# Flux through the lower face of a HEMT channel

**The assumption.** The scale length of a HEMT follows from two layers under a gate and one condition at the bottom: no normal field at the lower face of the channel. I want to know what that condition contributes, and what happens to the scale length when field lines may pass through the face.

## Where it enters

I take $x$ along the channel, away from the drain end of the gate, and $y$ upward from the lower face of the channel. The channel fills $0<y<t$ with relative permittivity $\varepsilon_c$. The barrier fills $t<y<t+d$ with $\varepsilon_b$, and the gate lies at $y=t+d$.

Let $\varphi$ be the change in potential caused by a change in drain voltage at fixed gate voltage. My premises are:

- the charge in the layers and at their interfaces does not respond to the drain voltage, so $\varphi$ obeys Laplace's equation in each layer;
- the layers are uniform in $x$, and the gate extends far enough that I can drop solutions growing with $x$;
- I follow the slowest decay, the smallest positive $k$ in $\varphi=f(y)\,e^{-kx}$.

Laplace's equation then gives $f''=-k^2f$. The gate requires $f(t+d)=0$, while $f$ and $\varepsilon f'$ are continuous at $y=t$.

The assumption $f'(0)=0$ now selects the cosine in the channel:

$$f=\cos ky\quad(0<y<t),\qquad f=\cos kt\,\frac{\sin k(t+d-y)}{\sin kd}\quad(t<y<t+d).$$

Continuity of $\varepsilon f'$ at $y=t$ gives

$$\varepsilon_b\cot k_0d=\varepsilon_c\tan k_0t,\qquad \lambda_0=\frac1{k_0}.$$

The subscript 0 marks the flux-free lower face. For equal permittivities the smallest root is $k_0=\pi/[2(d+t)]$. If $k_0d$ and $k_0t$ are both small, which requires $\varepsilon_b/\varepsilon_c=\tan k_0d\,\tan k_0t$ to be small, the condition reduces to $k_0^2=\varepsilon_b/(\varepsilon_c d\,t)$.

For the aspect ratio I choose a tolerated residue $\eta$, the amplitude at distance $L$ divided by that at $x=0$. Then

$$L=\lambda\ln\frac1\eta,$$

and for equal permittivities $L/(d+t)=(2/\pi)\ln(1/\eta)$.

## Dropping it

I put a back barrier of thickness $s$ and relative permittivity $\varepsilon_s$ under the channel and move the flux-free plane to its lower face, $y=-s$. The normal field at $y=0$ is now an outcome of the matching. In the back barrier $f\propto\cos k(y+s)$, so

$$\varepsilon_c f'(0^+)=-\varepsilon_s k\tan(ks)\,f(0).$$

The sign has a direct reading. For $\varphi>0$ the field along $x$ in the back barrier is $k\varphi$, which weakens with $x$. The lost lateral flux cannot leave downward, so it emerges upward into the channel.

I write the channel solution as $f\propto\cos(ky+\theta)$. The condition at $y=0$ fixes $\theta$, and the matching at $y=t$ has its old form with a shifted phase:

$$\tan\theta=\frac{\varepsilon_s}{\varepsilon_c}\tan ks,\qquad \varepsilon_b\cot kd=\varepsilon_c\tan(kt+\theta).$$

## The first correction

For small $ks$, $\theta=(\varepsilon_s/\varepsilon_c)ks$ to first order. Since $\theta$ is odd in $ks$, the next term is cubic. To this order the back barrier acts as extra channel thickness:

$$t\;\to\;t+\frac{\varepsilon_s}{\varepsilon_c}\,s .$$

What remains is the response of $k$ to $t$. Differentiating $\varepsilon_b\cot kd-\varepsilon_c\tan kt=0$ at fixed $d$ gives

$$\frac1k\frac{dk}{dt}=-\frac{\varepsilon_c}{\varepsilon_c t+\varepsilon_b d\,\cos^2kt/\sin^2kd}.$$

I multiply by the extra thickness and use $\delta\lambda/\lambda_0=-\delta k/k_0$:

$$\boxed{\;\frac{\delta\lambda}{\lambda_0}=\frac{\varepsilon_s\,s}{\varepsilon_c t+\varepsilon_b d\,\cos^2k_0t/\sin^2k_0d}\;}$$

The correction is positive, so the drain reaches farther under the gate. At fixed $\eta$, $L$ grows by the same fraction.

Two limits check the formula:

- **Three equal permittivities.** Here $\cos k_0t=\sin k_0d$, so $\delta\lambda/\lambda_0=s/(d+t)$. This agrees with $\lambda=2(d+t+s)/\pi$, which the full condition gives directly.
- **Small $k_0d$ and $k_0t$.** The second term in the denominator tends to $\varepsilon_c t$, so $\delta\lambda/\lambda_0=\varepsilon_s s/(2\varepsilon_c t)$. This is the square-root dependence $\lambda_0\propto\sqrt t$ at work.

## Size in an InGaAs well under Al₂O₃

I use a model of an InGaAs quantum-well transistor with an Al₂O₃ gate insulator. The insulator is the whole barrier, $d=4$ nm, and the well has $t=8$ nm. The relative permittivities are assumed: $\varepsilon_b=9$ for the insulator, $\varepsilon_c=14$ for the well and $\varepsilon_s=12$ for the back barrier. The results below therefore belong to the model.

With the flux-free plane at the channel face, the root gives $\lambda_0=8.73$ nm. For a residue $\eta=0.05$ the required length is $L=26.2$ nm, an aspect ratio $L/(d+t)=2.18$.

I now lower the plane by an assumed $s=2$ nm. The first correction is

$$\frac{\delta\lambda}{\lambda_0}=13.3\ \%.$$

The table sets the first-order result beside the root of the full condition for three assumed depths. The last column uses the full root and the same $\eta$.

| $s$ (nm) | $\lambda$, first order (nm) | $\lambda$, full (nm) | $L$ (nm) |
|---:|---:|---:|---:|
| 1 | 9.311 | 9.309 | 27.9 |
| 2 | 9.893 | 9.887 | 29.6 |
| 4 | 11.06 | 11.05 | 33.1 |

The two columns for $\lambda$ agree within 1 % in every row.

The exponential makes the same change look larger if I keep the gate length. At the original $L=26.2$ nm and $s=2$ nm, the residue rises from 0.05 to 0.0710. To restore it I must raise the aspect ratio from 2.18 to 2.47, still measured against $d+t$.

## What a deep flux-free plane does

The full condition also tells me whether the correction saturates as $s$ grows. As $k$ rises from zero, $\varepsilon_b\cot kd$ falls from $+\infty$, while $\varepsilon_c\tan(kt+\theta)$ rises from zero. The phase $\theta$ reaches $\pi/2$ at $ks=\pi/2$, so $kt+\theta$ reaches $\pi/2$ earlier. The two sides must therefore cross at some $k<\pi/(2s)$, and

$$\lambda>\frac{2s}{\pi}.$$

There is no saturation. For an assumed $s=50$ nm the bound is 31.8 nm, and the full root gives $\lambda=39.7$ nm. Thinning the insulator and the well cannot bring $\lambda$ below that bound.

The full scale length keeps rising as the flux-free plane moves down and stays above the bound $2s/\pi$, while the first-order line follows it closely at small $s$ and ends below it at the deepest planes. Plotted is $\lambda$ against $s$ for the model stack, with $d=4$ nm, $t=8$ nm, $\varepsilon_b=9$, $\varepsilon_c=14$ and $\varepsilon_s=12$ held fixed.

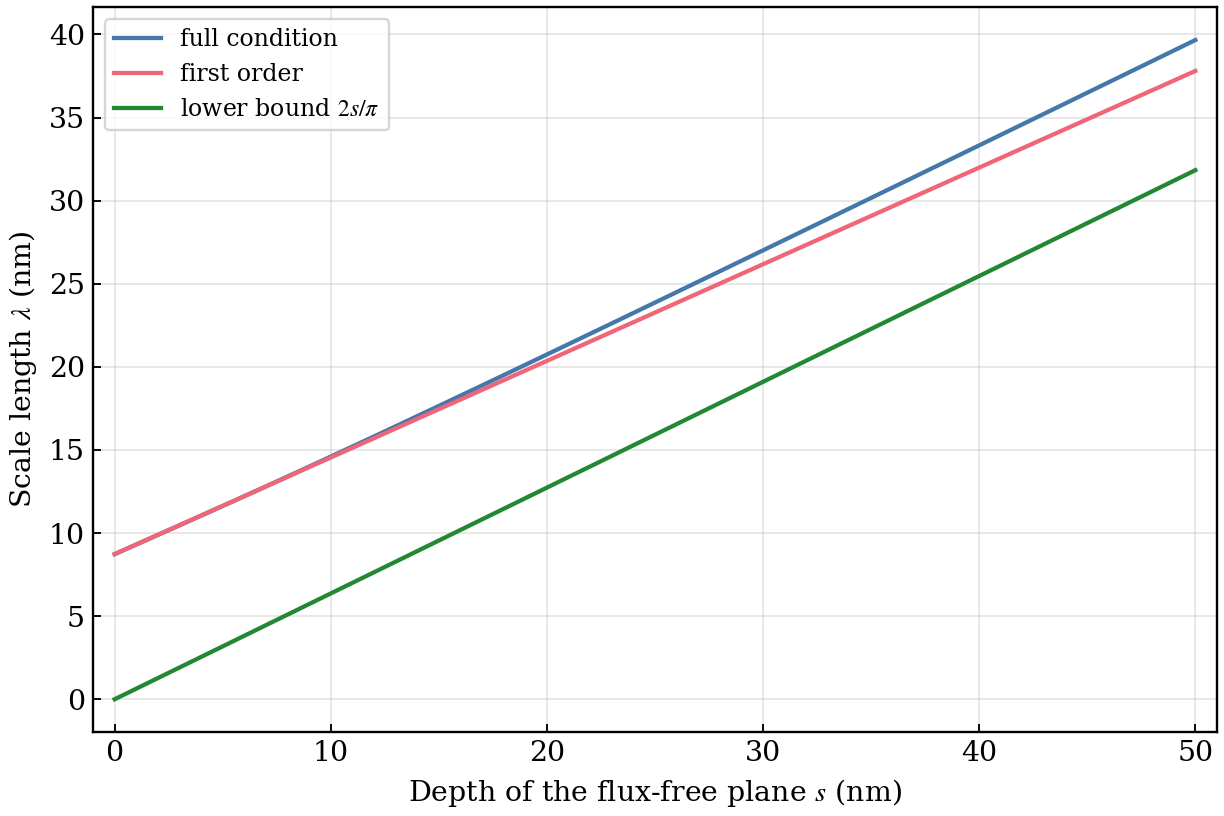

So the assumption does more than simplify the algebra: it sets the depth at which the electrostatic stack ends. Under the premises used here, the aspect ratio has to be judged against the full depth down to the flux-free plane, with each layer weighted through the matching condition.